# Square-root pressure law for GaN decomposition in nitrogen carrier

## Statement

Ammonia enters a hot growth zone with mole fraction $x$ in nitrogen, at total pressure $P$. A fraction $a$ of it cracks to nitrogen and hydrogen before the gas meets solid GaN, and this cracking is the sole source of hydrogen. The equilibrium partial pressure of gallium vapour over the solid is then, in the trace limit defined below,

$$
p_{\mathrm{Ga}}=\frac{1}{K}\,\frac{(3a/2)^{3/2}}{1-a}\left(\frac{xP}{1+ax}\right)^{1/2}.
$$

Here $K$ is the equilibrium constant, written in partial pressures, of the nitride-forming reaction

$$
\mathrm{Ga(g)+NH_3(g)\rightleftharpoons GaN(s)+\tfrac32\,H_2(g)},\qquad
K=\frac{p_{\mathrm{H_2}}^{3/2}}{p_{\mathrm{Ga}}\,p_{\mathrm{NH_3}}}.
$$

At fixed temperature, $x$ and $a$, the gallium pressure grows as $P^{1/2}$.

## Premises and conventions

1. The gases are ideal. The solid is pure GaN, its chemical potential is taken as independent of pressure, and no liquid gallium is present.
2. The feed contains $x$ mol of $\mathrm{NH_3}$ and $1-x$ mol of $\mathrm{N_2}$ per mole, with $0<x\le 1$. The value $x=1$ means undiluted ammonia.
3. The cracked fraction $a$, with $0<a<1$, refers to the ammonia fed. It is fixed before contact with the solid and does not depend on $P$. During contact, cracking and its reverse are frozen, and the solid does not exchange nitrogen with $\mathrm{N_2}$.
4. The solid and the gas exchange matter through the reaction above alone, and they reach equilibrium with respect to it at constant temperature $T$ and total pressure $P$. The gas brings no gallium with it, and enough solid is present that it is not used up.
5. Trace limit: the amount of GaN that decomposes is so small that it leaves the partial pressures of ammonia and hydrogen unchanged. The section on the error of the trace limit removes this premise and bounds the error it causes.

The standard pressure is $p^\circ$. The constant $K$ has the dimension of pressure to the power $-1/2$. Its dimensionless counterpart is $K^\circ=K\sqrt{p^\circ}$.

## Proof

### Step 1: composition of the cracked gas

Cracking follows

$$
\mathrm{NH_3\rightarrow \tfrac12\,N_2+\tfrac32\,H_2}.
$$

One mole of feed loses $ax$ mol of ammonia. It gains $ax/2$ mol of nitrogen and $3ax/2$ mol of hydrogen. The amounts per mole of feed are therefore

$$
n_{\mathrm{NH_3}}=x(1-a),\qquad
n_{\mathrm{H_2}}=\tfrac32ax,\qquad
n_{\mathrm{N_2}}=1-x+\tfrac12ax .
$$

Their sum is

$$
n_0=x-ax+\tfrac32ax+1-x+\tfrac12ax=1+ax .
$$

The term $ax$ in the total expresses that two moles of gas replace each mole of cracked ammonia.

### Step 2: partial pressures

In an ideal mixture each partial pressure is the mole fraction times $P$. Hence

$$
p_{\mathrm{NH_3}}=\frac{x(1-a)}{1+ax}P,\qquad
p_{\mathrm{H_2}}=\frac{3ax}{2(1+ax)}P .
$$

With the abbreviation $\Pi=xP/(1+ax)$ these become

$$
p_{\mathrm{NH_3}}=(1-a)\,\Pi,\qquad p_{\mathrm{H_2}}=\tfrac32a\,\Pi .
$$

### Step 3: equilibrium with the solid

Let $\xi$ be the amount of GaN that decomposes per mole of feed, by the reaction

$$
\mathrm{GaN(s)+\tfrac32\,H_2\rightarrow Ga(g)+NH_3}.
$$

At constant $T$ and $P$ the Gibbs energy $G$ changes with $\xi$ as

$$
\frac{dG}{d\xi}=\mu_{\mathrm{Ga}}+\mu_{\mathrm{NH_3}}-\mu_{\mathrm{GaN}}-\tfrac32\mu_{\mathrm{H_2}} .
$$

Premise 1 gives $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$ for each gas and $\mu_{\mathrm{GaN}}=\mu_{\mathrm{GaN}}^\circ$ for the solid. The standard Gibbs energy of the nitride-forming reaction is

$$
\Delta G^\circ=\mu^\circ_{\mathrm{GaN}}+\tfrac32\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{Ga}}-\mu^\circ_{\mathrm{NH_3}} .
$$

Inserting these expressions yields

$$
\frac{dG}{d\xi}=-\Delta G^\circ+RT\ln\frac{(p_{\mathrm{Ga}}/p^\circ)(p_{\mathrm{NH_3}}/p^\circ)}{(p_{\mathrm{H_2}}/p^\circ)^{3/2}} .
$$

At equilibrium the derivative vanishes, so

$$
\frac{(p_{\mathrm{H_2}}/p^\circ)^{3/2}}{(p_{\mathrm{Ga}}/p^\circ)(p_{\mathrm{NH_3}}/p^\circ)}
=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right)=K^\circ .
$$

The powers of $p^\circ$ on the left combine to $(p^\circ)^{2-3/2}=(p^\circ)^{1/2}$. This gives $K=K^\circ/\sqrt{p^\circ}$ and

$$
p_{\mathrm{Ga}}=\frac{p_{\mathrm{H_2}}^{3/2}}{K\,p_{\mathrm{NH_3}}} .
$$

### Step 4: substitution

By premise 5 the pressures of step 2 may be inserted:

$$
p_{\mathrm{Ga}}=\frac{(3a/2)^{3/2}\,\Pi^{3/2}}{K(1-a)\,\Pi}
=\frac{(3a/2)^{3/2}}{K(1-a)}\,\Pi^{1/2}.
$$

Replacing $\Pi$ by $xP/(1+ax)$ gives the stated law. The exponent $1/2$ is the difference between the $3/2$ moles of hydrogen consumed and the one mole of ammonia released per mole of GaN. $\blacksquare$

## Error of the trace limit

Premise 5 is now dropped, while the others stay. Write $p_0$ for the value given by the law and $b=x(1-a)$ for the ammonia left after cracking. After decomposition of $\xi$ mol of solid the amounts are

$$
n_{\mathrm{Ga}}=\xi,\quad
n_{\mathrm{NH_3}}=b+\xi,\quad
n_{\mathrm{H_2}}=\tfrac32(ax-\xi),\quad
n=n_0+\tfrac12\xi ,
$$

with nitrogen unchanged and $0<\xi<ax$.

**One equilibrium exists.** The quotient of partial pressures is

$$
\frac{p_{\mathrm{H_2}}^{3/2}}{p_{\mathrm{Ga}}p_{\mathrm{NH_3}}}
=\left(\tfrac32\right)^{3/2}\frac{(ax-\xi)^{3/2}\,n^{1/2}}{\xi\,(b+\xi)\,P^{1/2}} .
$$

The derivative of its logarithm with respect to $\xi$ is

$$
-\frac{3}{2(ax-\xi)}+\frac{1}{4n}-\frac1\xi-\frac1{b+\xi}.
$$

Since $4n=4n_0+2\xi>\xi$, the one positive term is smaller than $1/\xi$, and the derivative is negative. The quotient falls from infinity at $\xi\to0$ to zero at $\xi\to ax$, so it equals $K$ at one value of $\xi$. There $dG/d\xi$ passes from negative to positive, and $G$ has its minimum.

**The law is an upper bound.** At this equilibrium, division of $p_{\mathrm{Ga}}=p_{\mathrm{H_2}}^{3/2}/(Kp_{\mathrm{NH_3}})$ by $p_0$ gives

$$
\frac{p_{\mathrm{Ga}}}{p_0}=
\left(1-\frac{\xi}{ax}\right)^{3/2}
\left(1+\frac{\xi}{b}\right)^{-1}
\left(1+\frac{\xi}{2n_0}\right)^{-1/2}.
$$

Each factor lies between 0 and 1, hence $p_{\mathrm{Ga}}<p_0$.

**Size of the error.** Each factor is a convex function of $\xi$ and lies on or above its tangent at $\xi=0$. The three factors therefore fall short of 1 by at most $3\xi/(2ax)$, $\xi/b$ and $\xi/(4n_0)$. For numbers $f,g$ between 0 and 1,

$$
1-fg=(1-f)+f(1-g)\le(1-f)+(1-g),
$$

and applying this twice adds the shortfalls:

$$
0<1-\frac{p_{\mathrm{Ga}}}{p_0}\le
\xi\left[\frac{3}{2ax}+\frac{1}{x(1-a)}+\frac{1}{4(1+ax)}\right].
$$

The relation $p_{\mathrm{Ga}}=\xi P/(n_0+\xi/2)$ solves to $\xi=n_0p_{\mathrm{Ga}}/(P-p_{\mathrm{Ga}}/2)$, which increases with $p_{\mathrm{Ga}}$. For $p_0<2P$ it follows that

$$
\xi\le\hat\xi=\frac{(1+ax)\,p_0}{P-p_0/2}.
$$

Putting $\hat\xi$ into the bracketed bound gives an error limit $\varepsilon$ that needs no further solution of the equilibrium. Because $p_0$ is proportional to $1/K$, $\varepsilon$ tends to zero as $K\to\infty$ at fixed $P$, $x$ and $a$. This is the trace limit.

## Consequences

**Pressure.** At fixed $T$, $x$ and $a$, a fourfold total pressure doubles the gallium pressure. The ratio $p_{\mathrm{Ga}}/P$ falls as $P^{-1/2}$, so the mole fraction of gallium vapour is halved.

**Dilution with nitrogen.** Logarithmic differentiation with respect to $x$ at fixed $a$ and $P$ gives

$$
\frac{\partial\ln p_{\mathrm{Ga}}}{\partial\ln x}
=\frac12-\frac{ax}{2(1+ax)}=\frac{1}{2(1+ax)}>0 .
$$

Dilution lowers the gallium pressure, because hydrogen and ammonia are diluted together and hydrogen enters with the higher power.

**Cracking.** Differentiation with respect to $a$ gives

$$
\frac{\partial\ln p_{\mathrm{Ga}}}{\partial\ln a}
=\frac32+\frac{a}{1-a}-\frac{ax}{2(1+ax)} .
$$

Since $ax<1$, the last term is smaller than $1/4$ in magnitude. The sensitivity thus exceeds $5/4$: the gallium pressure rises faster than in proportion to the cracked fraction.

**Hydrogen in place of the nitrogen carrier.** If the $1-x$ mol of carrier are hydrogen, the total stays $1+ax$, while the hydrogen amount becomes $3ax/2+1-x$. At equal $a$ and in the trace limit, the gallium pressure is multiplied by

$$
\left[1+\frac{2(1-x)}{3ax}\right]^{3/2}.
$$

## Why the cracked fraction must be fixed

Suppose instead that cracking reaches equilibrium in undiluted ammonia, with

$$
K_c=\frac{p_{\mathrm{N_2}}^{1/2}\,p_{\mathrm{H_2}}^{3/2}}{p_{\mathrm{NH_3}}} .
$$

For $x=1$ the amounts of step 1 give

$$
K_c=\gamma\,\frac{a^2}{1-a^2}\,P,\qquad
\gamma=\left(\tfrac12\right)^{1/2}\left(\tfrac32\right)^{3/2}=\frac{3\sqrt3}{4},
$$

and therefore $a=(1+\gamma P/K_c)^{-1/2}$, which decreases with pressure. Inserting $P=K_c(1-a^2)/(\gamma a^2)$ into the law, and using $(3/2)^3=2\gamma^2$, yields

$$
p_{\mathrm{Ga}}=\frac1K\left(\frac{2\gamma K_c\,a}{1-a}\right)^{1/2}.
$$

This expression increases with $a$, so it decreases with $P$. Under equilibrium cracking the gallium pressure falls with total pressure; under premise 3 it rises as $P^{1/2}$. The square-root law thus belongs to a cracked fraction that pressure does not change.

## Numerical illustration

Take a model GaN surface at 1100 °C in undiluted ammonia, $x=1$, with $a=$ 0.2 and a total pressure of 50 kPa. The standard pressure is 100 kPa. The standard Gibbs energy of the nitride-forming reaction is an assumed −210 kJ/mol at this temperature, so the gallium pressure below is a result of the model.

The equilibrium constant follows from step 3:

$$
K^\circ=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right),
$$

which is 9.73 × 10⁷. The partial pressures of the cracked gas follow from steps 1 and 2:

| Gas | Partial pressure (kPa) |
|---|---|
| $\mathrm{NH_3}$ | 33.3 |
| $\mathrm{H_2}$ | 12.5 |
| $\mathrm{N_2}$ | 4.17 |

For $x=1$ the law reads

$$
p_{\mathrm{Ga}}=\frac{\sqrt{p^\circ}}{K^\circ}\,\frac{(3a/2)^{3/2}}{1-a}\left(\frac{P}{1+a}\right)^{1/2},
$$

and gives a gallium pressure of 1.36 × 10⁻⁴ Pa. The bound $\varepsilon$ on the relative error of the trace limit is 2.9 × 10⁻⁸. At four times the total pressure, with the same temperature and cracked fraction, the model's gallium pressure is 2.72 × 10⁻⁴ Pa.

The gallium pressure rises with total pressure when the cracked fraction is fixed and falls when cracking stays in equilibrium, as the two curves for undiluted ammonia at 1100 °C show. The first keeps $a=$ 0.2; for the second, $K_c$ is held at the value that gives this same fraction at 50 kPa, where the curves cross. Both use the assumed standard Gibbs energy of −210 kJ/mol.

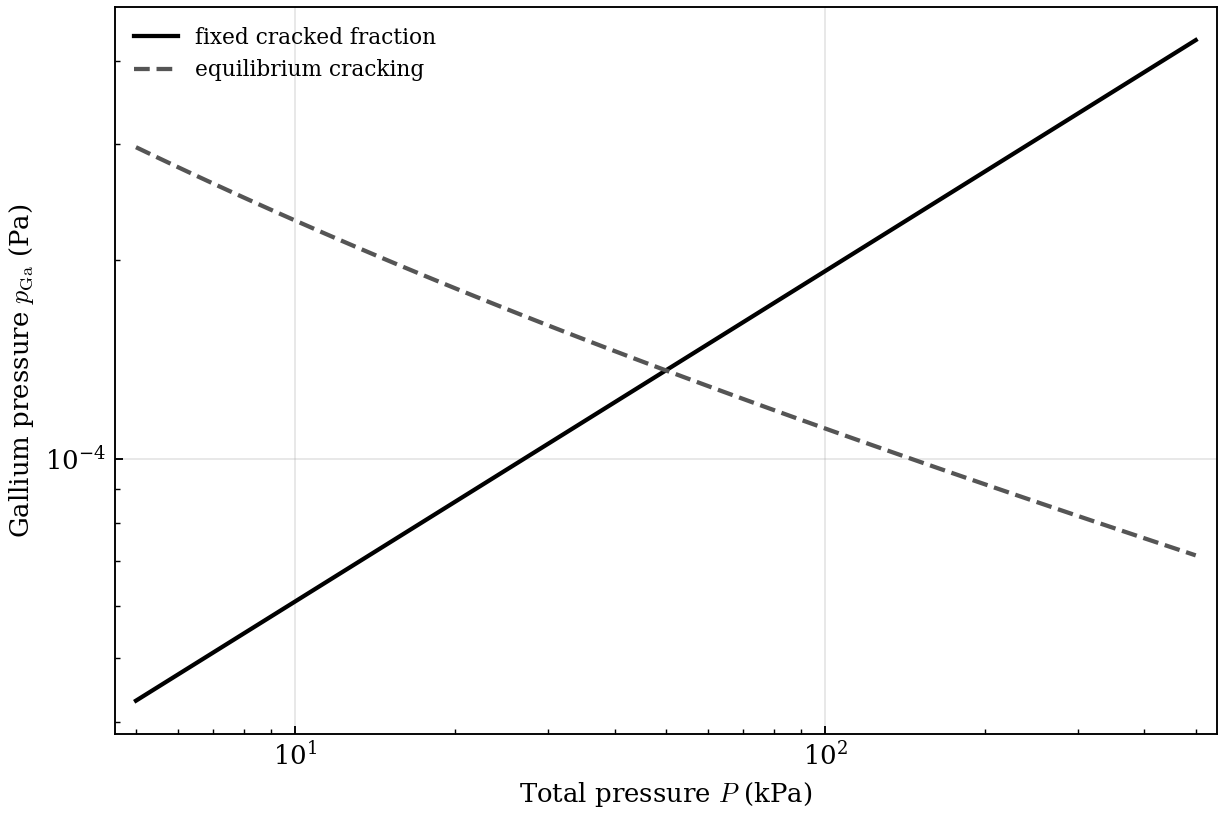

